Density matrices of a single Slater determinant

Take N fermions in a normalised pure state Ψ, all with the same spin, so that x alone labels a particle. With field operators ψ(x), define

Γ_p(x₁…x_p; x₁′…x_p′) = (1/p!) ⟨ψ†(x₁′)…ψ†(x_p′) ψ(x_p)…ψ(x₁)⟩,

whose trace is N!/[p!(N−p)!]. Write γ = Γ₁, ρ(x) = γ(x,x) and P(x,x′) = Γ₂(x,x′; x,x′).

General statement

The eigenvalues of γ are the occupations ‖a_kΨ‖² of its eigenorbitals, with a_k the annihilators, and sum to N. If γ² = γ, then N of them equal 1 and the rest vanish. Thus a_kΨ = 0 for all other orbitals, which leaves one configuration. Conversely, a determinant's γ projects onto its N orbitals. Hence Ψ is a determinant if and only if γ² = γ.

In a determinant, a term of Γ_p survives when the created orbitals are a permutation of the annihilated ones, and it carries that permutation's sign. Summing gives

Γ_p = (1/p!) det[γ(x_i,x_j′)].  (1)

In particular, 2P = ρ(x)ρ(x′) − |γ(x,x′)|². Where ρ(x) > 0, the hole 2P/ρ(x) − ρ(x′) around a particle at x is therefore the exchange hole

h_X(x,x′) = −|γ(x,x′)|²/ρ(x).  (2)

Its integral over x′ is −(γ²)(x,x)/ρ(x) = −1. For a one-body Hamiltonian H₁ and pair potential v, the energy E = tr(H₁γ) + ∬vP dx dx′ becomes the Hartree–Fock functional

E_HF = tr(H₁γ) + ½∬v(x,x′)[ρ(x)ρ(x′) − |γ(x,x′)|²] dx dx′.  (3)

Two atoms in four levels

Place two spin-polarised ⁴⁰K atoms of mass m in a one-dimensional harmonic trap of angular frequency ω, with eigenfunctions φ_n. Measure lengths in ℓ = √(ħ/mω) and energies in ħω.

Two-fermion amplitudes form an antisymmetric matrix, whose rank is even. With three orbitals the rank is 2, which describes a determinant. Four orbitals are thus the fewest that allow anything else. Take

Ψ = √(1−w) |01⟩ + √w |23⟩,  0 ≤ w ≤ 1,

where |ij⟩ is the normalised determinant of φ_i and φ_j. The two configurations differ in both orbitals, so

γ = diag(1−w, 1−w, w, w),  tr(γ − γ²) = 4w(1−w).

At w = 0,

Ψ(x,x′) = π^(−1/2) (x′−x) exp[−(x²+x′²)/2],

γ(x,x′) = π^(−1/2) (1+2xx′) exp[−(x²+x′²)/2].

The identity (1+2x²)(1+2x′²) − (1+2xx′)² = 2(x−x′)² shows that (1) reproduces P = |Ψ|². The hole is

h_X = −π^(−1/2) (1+2xx′)² exp(−x′²)/(1+2x²).

It equals −ρ(x) at x′ = x and integrates to −1. For general w, the values φ₁(0) = φ₃(0) = 0 and φ₂(0)² = φ₀(0)²/2 give the integral of (2) at the trap centre:

S = ∫h_X(0,x′) dx′ = −1 + 3w(1−w)/(2−w).

Assume a model interaction v = κ(x−x′)²/2. From ⟨n|x²|n⟩ = n + ½ and ⟨n|x|n+1⟩² = (n+1)/2, the mean of (x−x′)² is 3 in |01⟩ and 9 in |23⟩, and the cross element vanishes. The expectation value of the energy is then

E = 2 + 4w + κ(3/2 + 3w).

In (3) the direct term is κ(2+4w) and the exchange term is −κ(1−4w+6w²)/2, so

E_HF − E = 3κw(1−w).

For m = 39.96 amu and ω/2π = 500 Hz, ℓ = 711 nm. With an assumed κ = 0.2, the model gives:

| w | tr(γ − γ²) | S | E/2πħ (Hz) | E_HF/2πħ (Hz) |
|---|---|---|---|---|
| 0 | 0 | −1 | 1150 | 1150 |
| 1/10 | 0.360 | -0.858 | 1380 | 1407 |
| 1/2 | 1.000 | -0.500 | 2300 | 2375 |
| 1 | 0 | −1 | 3450 | 3450 |

The three deviations tr(γ − γ²), S + 1 and E_HF − E share the factor w(1−w). They vanish together at w = 0 and w = 1, where Ψ is a single determinant, as the general statement requires.

The plot below shows the three deviations against w, with the energy difference in units of ħω for κ = 0.2. All three are positive for 0 < w < 1, so each of them detects any admixture of the second configuration in this model. Both tr(γ − γ²) and E_HF − E peak at w = 1/2, while the denominator 2 − w moves the maximum of S + 1 to a slightly larger w.

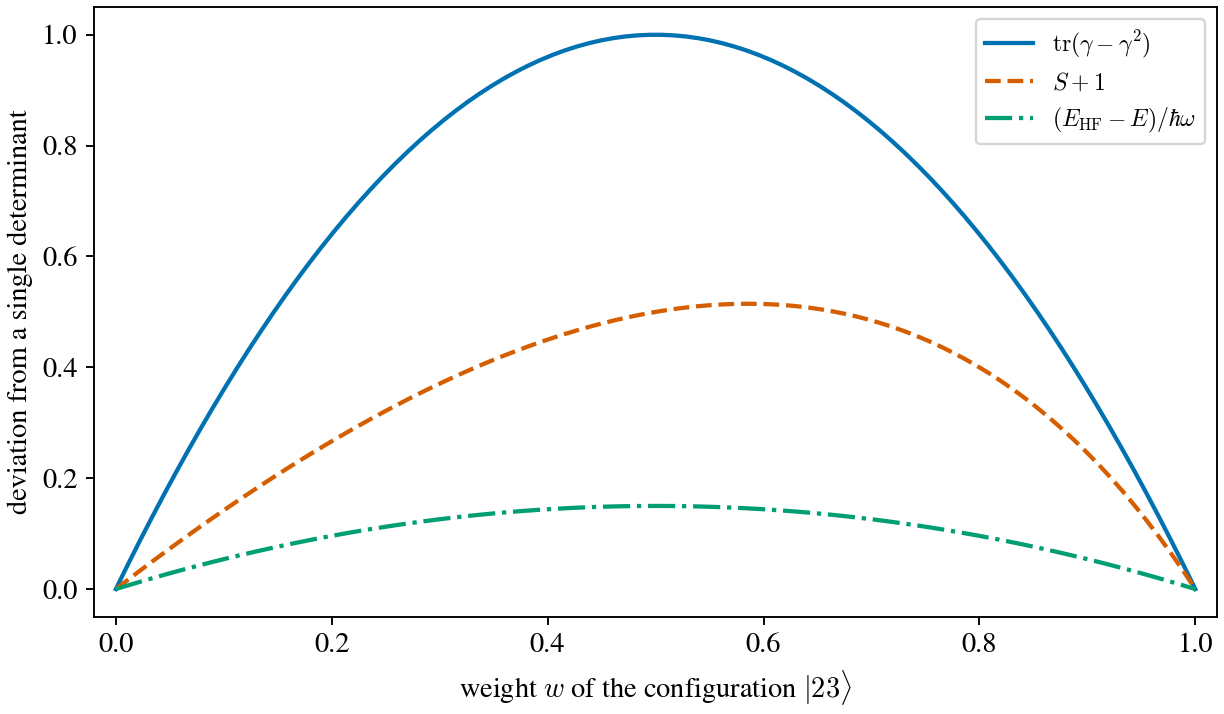

